# Barrier lowering under a recessed insulated gate

## The model

**Student:** In the off state the gate puts an energy barrier between source and drain. If the foot of the gate is much longer than the layers under it are thick, why should the drain have any say in the height of that barrier?

**Lecturer:** Because the potential under the gate has to join the potentials at its two edges, and it does so over a finite length. We will find that length, solve for the potential and read off how much of the barrier is lost.

Let $x$ run along the channel, from the source edge of the gate foot at $x=0$ to the drain edge at $x=L_g$. Let $y$ run downward from the interface between gate dielectric and channel layer. The electrostatic potential is $\phi(x,y)$, the elementary charge is $q>0$, and an electron has potential energy $-q\phi$. The premises are these.

1. In the recess, the gate metal lies on a dielectric of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, which lies directly on a channel layer of thickness $t_c$ and permittivity $\varepsilon_c$. The permittivities are absolute, isotropic and constant. Nothing varies in time or across the width of the device.
2. The channel under the foot is depleted, and mobile charge is left out of Poisson's equation. There is a uniform fixed volume charge $\rho$ in the layer and a uniform fixed sheet charge $\sigma$ at the interface, the sum of the net polarisation charge and any trapped charge.
3. The field in the dielectric is taken normal to the gate. The gate has the potential $\phi_G$, equal to the gate voltage plus a constant.
4. The normal field vanishes at the back of the layer, $y=t_c$, and the potential across the layer is taken to be a parabola in $y$.
5. Electrons move in the thickness-averaged potential $\psi(x)=t_c^{-1}\int_0^{t_c}\phi\,dy$. Its edge values are prescribed: $\psi(0)=0$, where the two-dimensional electron gas on the source side ends, and $\psi(L_g)=V_e\ge 0$.

**Student:** Is $V_e$ the drain voltage?

**Lecturer:** It is the part of the drain voltage that falls along the gate foot. The remainder falls between the foot and the drain contact. That region, with any field plate over it, enters our problem through the number $V_e$.

## From Poisson's equation to one length

**Lecturer:** In the channel layer,

$$\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=-\frac{\rho}{\varepsilon_c}.$$

Average this over the thickness. The first term becomes $\psi''$, with primes for derivatives in $x$. The second integrates to the difference of $\partial\phi/\partial y$ between back and top, divided by $t_c$. The back value is zero by premise 4. Calling the top value $g(x)$, we have

$$\psi''-\frac{g}{t_c}=-\frac{\rho}{\varepsilon_c}.\tag{1}$$

Let $\phi_0(x)$ be the potential at the interface and $C=\varepsilon_{ox}/t_{ox}$. The downward field is $(\phi_G-\phi_0)/t_{ox}$ in the dielectric and $-g$ just inside the channel. Gauss's law at the interface reads $-\varepsilon_c g-C(\phi_G-\phi_0)=\sigma$, or

$$\varepsilon_c g=C(\phi_0-\phi_G)-\sigma.\tag{2}$$

**Student:** That makes two equations for three unknown functions, $\psi$, $g$ and $\phi_0$.

**Lecturer:** The parabola supplies the third. With value $\phi_0$ and slope $g$ at the top, and zero slope at the back, it is

$$\phi=\phi_0+g\left(y-\frac{y^2}{2t_c}\right).$$

The bracket averages to $t_c/2-t_c/6=t_c/3$, so $\phi_0=\psi-gt_c/3$. Put this into (2), divide by $C$ and collect the terms in $g$:

$$g\left(\frac{\varepsilon_c}{C}+\frac{t_c}{3}\right)=\psi-\phi_G-\frac{\sigma}{C}.$$

Substitution in (1) gives $\psi''=(\psi-\psi_\infty)/\lambda^2$, where

$$\lambda^2=\frac{\varepsilon_c}{\varepsilon_{ox}}\,t_ct_{ox}+\frac{t_c^2}{3},\qquad \psi_\infty=\phi_G+\frac{\sigma}{C}+\frac{\rho\lambda^2}{\varepsilon_c}.\tag{3}$$

The constant $\psi_\infty$ is the solution that does not depend on $x$, which we call the long-gate value. The potential above that value, $u=\psi-\psi_\infty$, obeys

$$u''=\frac{u}{\lambda^2}.\tag{4}$$

**Student:** The polarisation charge has vanished from the equation. In a nitride device I would not expect to get rid of it so cheaply.

**Lecturer:** It has moved into the boundary values. By premise 5,

$$u(0)=U_s=-\psi_\infty,\qquad u(L_g)=U_d=U_s+V_e.$$

By the off state we mean $\psi_\infty<0$, so that $U_d\ge U_s>0$. Uniform fixed charge shifts $U_s$ and $U_d$ together and leaves $\lambda$ unchanged.

An electron's energy $-q\psi$ is highest where $u$ is lowest. Measured from the source edge, the barrier is therefore

$$E_b=q\,(U_s-u_{\min}),\tag{5}$$

where $u_{\min}$ is the least value of $u$ under the foot. The long-gate barrier is $qU_s$, and the barrier lowering is the energy $qu_{\min}$.

## The potential and its minimum

**Lecturer:** Introduce the dimensionless quantities

$$z=\frac{x}{\lambda},\qquad \ell=\frac{L_g}{\lambda},\qquad r=e^{-\ell},\qquad \kappa=\frac{U_d}{U_s}\ge1.$$

Every solution of (4) is a sum of one exponential decaying from the source edge and one decaying from the drain edge:

$$u=Ae^{-z}+Be^{-(\ell-z)}.\tag{6}$$

The edge values require $A+rB=U_s$ and $rA+B=U_d$. The determinant $1-r^2$ is positive, so there is one solution,

$$A=\frac{U_s-rU_d}{1-r^2},\qquad B=\frac{U_d-rU_s}{1-r^2}.$$

Collecting the terms in $U_s$ and $U_d$ puts it in the form

$$u=\frac{U_s\sinh(\ell-z)+U_d\sinh z}{\sinh\ell}.\tag{7}$$

At the centre this is $(U_s+U_d)/[2\cosh(\ell/2)]$, which tends to zero as the gate is lengthened at fixed edge values. That justifies the name of $\psi_\infty$.

**Student:** Then I have the answer already: the lowering is the value at the centre, about $(U_s+U_d)e^{-\ell/2}$.

**Lecturer:** That is the minimum when the edge values are equal. When they differ, the minimum moves, and it can leave the interior altogether. Equation (7) shows that $u>0$ along the whole foot. By (4), $u''>0$, so the slope increases steadily. There is an interior minimum if and only if the slope is negative at the source edge and positive at the drain edge. From (7),

$$\lambda u'(0)=\frac{U_d-U_s\cosh\ell}{\sinh\ell},\qquad \lambda u'(L_g)=\frac{U_d\cosh\ell-U_s}{\sinh\ell}.$$

The second slope is positive because $U_d\ge U_s$ and $\cosh\ell>1$. The first is negative when

$$\kappa<\cosh\ell.\tag{8}$$

If (8) fails, $u$ rises all the way from the source edge. Then $u_{\min}=U_s$, and by (5) no barrier is left.

**Student:** Suppose (8) holds. Where is the minimum?

**Lecturer:** Since $\cosh\ell<e^{\ell}$, condition (8) implies $\kappa r<1$, so $A$ is positive, and so is $B$. The derivative of (6) vanishes where its two terms are equal, at

$$z_m=\frac{x_m}{\lambda}=\frac{\ell}{2}-\frac12\ln\frac{B}{A}.\tag{9}$$

The product of the two terms is $ABr$ at every $z$. Where they are equal, each must be $\sqrt{ABr}$, and their sum is $2\sqrt{ABr}$. Inserting $A$ and $B$,

$$u_{\min}=\frac{2e^{-\ell/2}\sqrt{(U_s-rU_d)(U_d-rU_s)}}{1-r^2}.\tag{10}$$

Multiplying out under the root and using $\cosh\ell=(1+r^2)/(2r)$ and $\sinh\ell=(1-r^2)/(2r)$ gives the equivalent form

$$u_{\min}=\frac{\sqrt{2U_sU_d\cosh\ell-U_s^2-U_d^2}}{\sinh\ell}.$$

We have made no approximation since (4).

## The exponential law and its range

**Lecturer:** Now factor $U_sU_d$ out of the root in (10). This gives $u_{\min}=Ru_0$, with

$$u_0=2\sqrt{U_sU_d}\,e^{-\ell/2},\qquad R=\frac{\sqrt{(1-\kappa r)(1-r/\kappa)}}{1-r^2}.$$

For a long gate at fixed edge values, $r$ tends to zero and

$$R=1-\frac r2\left(\kappa+\frac1\kappa\right)+O(r^2).$$

The barrier lowering $\Delta E_b=qu_{\min}$ is then

$$\boxed{\;\Delta E_b\simeq 2q\sqrt{U_sU_d}\,\exp\!\left(-\frac{L_g}{2\lambda}\right)\;}\tag{11}$$

In the same limit $B/A$ tends to $\kappa$, and (9) becomes $x_m\simeq L_g/2-(\lambda/2)\ln\kappa$. Raising the drain edge pushes the top of the barrier toward the source.

**Student:** I distrust two things in (11). A disturbance decays as $e^{-x/\lambda}$, so the drain's influence across the gate should go as $e^{-L_g/\lambda}$, without the 2. And the equation is linear, so where does a square root come from?

**Lecturer:** The top of the barrier lies where the two tails meet. The source tail has decayed over $x_m$, and the drain tail over $L_g-x_m$. Their product contains the full factor $e^{-L_g/\lambda}$, and since they are equal there, each carries its square root.

As for linearity, at any fixed $x$ the potential (7) is linear in the edge values. But the point at which we evaluate it depends on their ratio. Doubling both edge values leaves that point in place and doubles (11), as linearity demands. Your centre value contains the arithmetic mean of $U_s$ and $U_d$; moving to the minimum replaces it by the geometric mean, which is smaller when they differ.

**Student:** So I may use (11) whenever the minimum is interior and $L_g\gg\lambda$?

**Lecturer:** You need a further condition, because $r$ appears in $R$ multiplied by $\kappa$, which can be large. Let us bound $R$ from both sides. The product under its root is $1-r(\kappa+1/\kappa)+r^2$. Since $\kappa+1/\kappa\ge2$, this is at most $(1-r)^2$, so $R\le1/(1+r)<1$. On the other side, $1-r/\kappa\ge1-\kappa r>0$, so the root is at least $1-\kappa r$, and dividing by $1-r^2$ increases it. For every interior minimum, therefore,

$$0<\frac{u_0-u_{\min}}{u_0}=1-R<\kappa r.\tag{12}$$

Equation (11) overestimates the lowering, by less than the fraction $\kappa r$ of its own value. It is accurate when

$$\frac{U_d}{U_s}\,e^{-L_g/\lambda}\ll1,$$

which demands that $L_g/\lambda$ exceed $\ln\kappa$ by enough to make the exponential small. Since $\kappa r=(u_0/2U_s)^2$, you can check the condition from the answer itself: the predicted lowering should be a small part of the long-gate barrier.

**Student:** A bound can be pessimistic. Does the formula really go wrong with the minimum still inside?

**Lecturer:** Let $\kappa$ approach $\cosh\ell$ from below. The minimum approaches the source edge, and $u_{\min}$ tends to $U_s$. But $u_0$ tends to $2U_s\sqrt{r\cosh\ell}=U_s\sqrt{2(1+r^2)}$. However long the gate, (11) is then too large by a factor of at least $\sqrt2$.

## Drain control, gate control and leakage

**Student:** Can I quote the effect as so many millivolts of lowering per volt at the drain edge?

**Lecturer:** As a local slope, yes. When an edge value changes, the minimum also moves, but that contributes nothing at first order because $u'(x_m)=0$. So we differentiate (7) at fixed $z=z_m$:

$$\frac{\partial u_{\min}}{\partial U_d}=\frac{\sinh z_m}{\sinh\ell}\simeq\frac{e^{-\ell/2}}{\sqrt\kappa},\qquad \frac{\partial u_{\min}}{\partial U_s}=\frac{\sinh(\ell-z_m)}{\sinh\ell}\simeq\sqrt\kappa\,e^{-\ell/2}.\tag{13}$$

The approximate forms hold for $\kappa r\ll1$, where each hyperbolic sine can be replaced by half its growing exponential and $e^{z_m}\simeq e^{\ell/2}/\sqrt\kappa$. The first derivative is your coefficient. It is positive, so the lowering grows with $V_e$, and it falls as $U_d^{-1/2}$, so it must be quoted with its bias.

Raising $\phi_G$ at fixed $V_e$ reduces $U_s$ and $U_d$ by the same amount. From (5) and (13),

$$\frac{\partial E_b}{\partial\phi_G}\simeq-q\left[1-\left(\sqrt\kappa+\frac1{\sqrt\kappa}\right)e^{-\ell/2}\right].$$

The gate loses part of its control over the barrier. By (3), a uniform change $\Delta\sigma$ of the trapped charge acts like a gate shift $\Delta\sigma/C$, so trapped electrons raise the barrier and their release lowers it.

**Student:** A barrier is still not a current. What does this do to the leakage?

**Lecturer:** That takes transport premises. Let the electrons be nondegenerate and move by drift and diffusion with constant mobility $\mu$, without generation or recombination. The Einstein relation gives $D=\mu V_T$, with $V_T=k_BT/q$ at temperature $T$. Let their sheet density $n$ have the same fixed value $n_0$ at both edges, and keep premise 2. The particle flux toward the drain, per unit width, is

$$F=-Dn'+\mu n\psi'=-De^{\psi/V_T}\left(ne^{-\psi/V_T}\right)'.$$

In a steady state $F$ is independent of $x$. Multiply by $e^{-\psi/V_T}$, integrate along the foot and use $\psi=u-U_s$:

$$F=\frac{Dn_0\left(1-e^{-V_e/V_T}\right)e^{-U_s/V_T}}{\int_0^{L_g}e^{-u/V_T}\,dx}.$$

Compare this, at the same $V_e>0$, with a flat barrier of height $qU_s$ over the same length, for which the integral equals $L_g$. The flux is larger by the factor

$$G=\frac{L_g}{\int_0^{L_g}e^{-u/V_T}\,dx}\ge e^{u_{\min}/V_T}.\tag{14}$$

The inequality follows from $u\ge u_{\min}$. Each $k_BT$ of lowering multiplies this lower bound by $e$. Leakage that arises because the drain pulls down the barrier is what we call punch-through; no impact ionisation has entered its derivation.

## Punch-through voltage and field shaping

**Student:** Then at what voltage does the device punch through?

**Lecturer:** We define it by a criterion. Choose an allowed lowering $qu_c$, with $u_c\le U_s$, and let $V_{pt}$ be the edge voltage at which $u_{\min}=u_c$. The criterion must lie above the lowering already present at $V_e=0$, so $u_c>U_s/\cosh(\ell/2)$.

The two terms of (6) are each $u_{\min}/2$ at $z_m$, so the solution can be written

$$u=u_{\min}\cosh(z-z_m).\tag{15}$$

At the criterion, the edges give $U_s=u_c\cosh z_m$ and $U_d=u_c\cosh(\ell-z_m)$. Solve the first for $z_m$ and put it into the second:

$$V_{pt}=u_c\cosh\!\left(\ell-\operatorname{arcosh}\frac{U_s}{u_c}\right)-U_s.\tag{16}$$

For $u_c\ll U_s$ we may instead set $u_0=u_c$, because then $\kappa r=(u_c/2U_s)^2$ is small. This gives

$$V_{pt}\simeq\frac{u_c^2}{4U_s}\,e^{L_g/\lambda}-U_s.\tag{17}$$

Here is the exponent without the 2 that you expected: the lowering goes as the square root of $U_d$, so solving for $U_d$ squares the exponential. Complete loss of the barrier, $u_c=U_s$, lies outside the range of (17). For that case (16) gives $V_{pt}=U_s(\cosh\ell-1)$, in agreement with (8).

**Student:** If the gate length acts exponentially and the voltage through a square root, why bother with field shaping?

**Lecturer:** We can price one against the other. At fixed $U_s$ and $\lambda$, equation (11) depends on the product $U_de^{-L_g/\lambda}$. Dividing $U_d$ by a factor $f$ therefore does as much for the barrier as lengthening the foot by

$$\Delta L_g=\lambda\ln f.\tag{18}$$

But the two measures differ in what they do to the field. Equation (15) implies $\lambda^2u'^2=u^2-u_{\min}^2$, so the thickness-averaged field along the channel has its greatest magnitude where $u$ is greatest, at the drain edge:

$$\mathcal E_d=\frac{\sqrt{U_d^2-u_{\min}^2}}{\lambda}.\tag{19}$$

For $u_{\min}\ll U_d$ this is $U_d/\lambda$, for any gate length that satisfies (8). At fixed $V_e$ and $U_s$, with the minimum interior, a longer foot restores the barrier without relieving that field, and a smaller $\lambda$ restores the barrier while raising the field. Reducing $V_e$ lowers both the field and the loss of barrier.

## A recessed gate with a one-micrometre foot

**Student:** Let me see whether any of this matters for a foot as long as $L_g=$ 1000 nm.

**Lecturer:** Take a model of a recessed insulated gate on gallium nitride, with all its parameters assumed, so that the results belong to the model. The channel layer has an assumed thickness of 100 nm and relative permittivity 10. The dielectric has an assumed thickness of 50 nm and relative permittivity 4. Assume that gate bias and fixed charges together give $U_s=$ 1 V. At one and the same drain voltage, assume $V_e=$ 20 V without a field plate and $V_e=$ 5 V with one.

Equation (3) gives $\lambda=$ 126 nm, so $\ell=$ 7.95 and $e^{-\ell/2}=$ 0.0188. The larger ratio of edge values is $\kappa=$ 21, below $\cosh\ell=$ 1414, so the minimum is interior. The table gives its position from (9), the lowering from (10) and (11), and the two sides of the bound (12).

| $V_e$ (V) | $x_m$ (nm) | $qu_{\min}$ (meV) | $qu_0$ (meV) | $1-R$ (%) | $\kappa r$ (%) |
|---|---|---|---|---|---|
| 0 | 500 | 37.60 | 37.61 | 0.03535 | 0.03537 |
| 5 | 387 | 92.03 | 92.13 | 0.109 | 0.212 |
| 20 | 308 | 171.71 | 172.36 | 0.373 | 0.743 |

In all three rows the exponential law is within one per cent of the full solution. Without the plate the barrier is 0.828 eV, and by (13) it falls by 4.06 meV for each further volt at the drain edge.

**Student:** Most of the barrier survives. That looks harmless.

**Lecturer:** Compare the loss with $k_BT$, which at 300 K is 25.9 meV. Without the plate, the lower bound in (14) is 767, and the integral gives $G=$ 6380. With the plate, $G=$ 217. If we allow a lowering of $u_c=$ 0.2 V, equation (16) gives $V_{pt}=$ 27.6 V, and the approximation (17) gives 27.3 V. Both assumed edge voltages meet that criterion.

**Student:** Then there is room to spare. Halve the foot and leave out the plate.

**Lecturer:** Then $\cosh\ell$ drops to 26.6, and the minimum is still interior. But $\kappa r$ rises to 0.395, and (11) predicts a lowering of 1.26 eV, more than the whole barrier. We must use (10), which gives 0.978 eV and leaves a barrier of 22 meV. The criterion is violated.

The full lowering levels off at the whole barrier $qU_s$ once the foot is too short for (8), below 470 nm without the plate and 312 nm with it, while the exponential law (11) runs on past that ceiling. The figure shows both against $L_g$ for $V_e=$ 20 V and 5 V, with $U_s=$ 1 V and $\lambda=$ 126 nm held fixed. For a long foot the full solutions merge with the two parallel straight lines of (11), whose horizontal separation is the length (18).

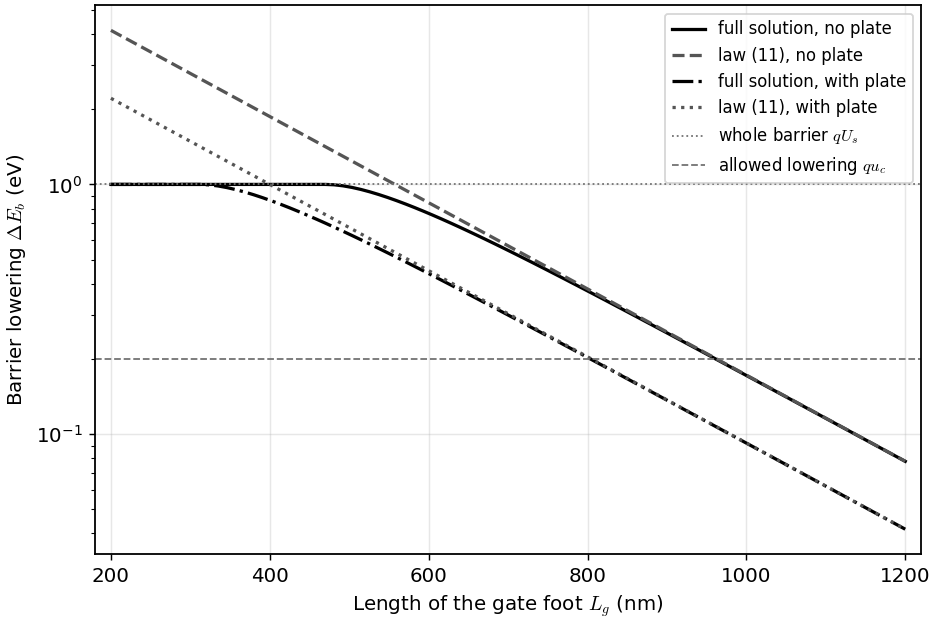

Keep the full foot and add the plate instead. That divides $U_d$ by $f=$ 3.5, which by (18) is worth 158 nm of extra gate length. It reduces the lowering from 172 meV to 92.0 meV, and by (19) it reduces the field along the channel at the drain edge from 1.67 MV/cm to 0.477 MV/cm.